# The mean cosine of the rays that hit

A Monte Carlo view factor between a diffuse heater disc and a coaxial wafer is a hit count. Drawing $\sin^2\theta$ uniformly, with $\theta$ measured from the heater normal, reproduces Lambert's law; drawing $\cos\theta$ uniformly gives isotropic rays. Azimuth is uniform in both cases. The two hit fractions, $F_L$ (Lambertian) and $F_I$ (isotropic), together reveal something neither gives alone: how steeply the successful isotropic rays leave the heater.

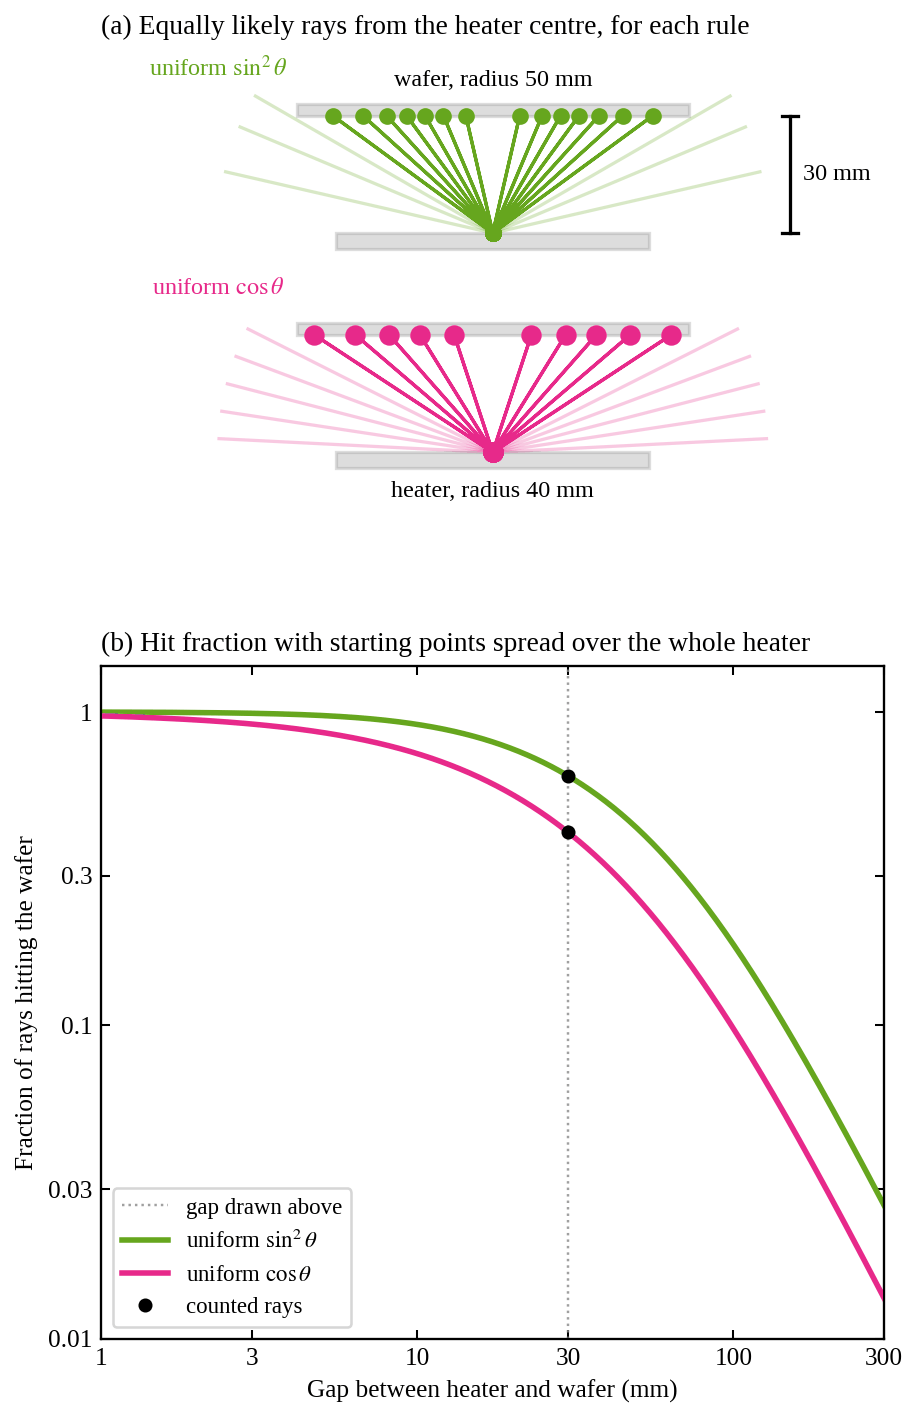

The Lambertian density divided by the isotropic one is $2\cos\theta$. Giving each isotropic hit this weight therefore recovers the Lambertian result:

$$F_L = F_I\,\langle 2\cos\theta\rangle_{\text{hit}}
\quad\Rightarrow\quad
\langle\cos\theta\rangle_{\text{hit}}=\frac{F_L}{2F_I}.$$

At the dotted line in (b), I read $F_L=0.62\pm0.02$ and $F_I=0.41\pm0.01$. Hence

$$\langle\cos\theta\rangle_{\text{hit}}=\frac{0.62}{2\times0.41}=0.76\pm0.03,$$

with the reading errors combined as independent.

The misses follow from the same two readings, because the weights must also restore the missing fraction:

$$\langle\cos\theta\rangle_{\text{miss}}=\frac{1-0.62}{2(1-0.41)}=0.32\pm0.02.$$

Isotropic sampling thus undercounts because it overpopulates the shallow directions that tend to miss. Panel (a) shows this for the heater centre: compare the share of pale rays in the two fans.

The repair is to score $2\cos\theta$ per hit instead of 1. At this gap the average score is about 1.5, but that number is no universal correction factor. On the logarithmic axis of (b), the vertical distance between the curves is the logarithm of the average score, and it changes with the gap. Repeat the division at the right-hand edge: within reading error, the mean cosine reaches its geometrical ceiling. The wafer now accepts only rays close to the normal, where isotropic sampling is most deficient.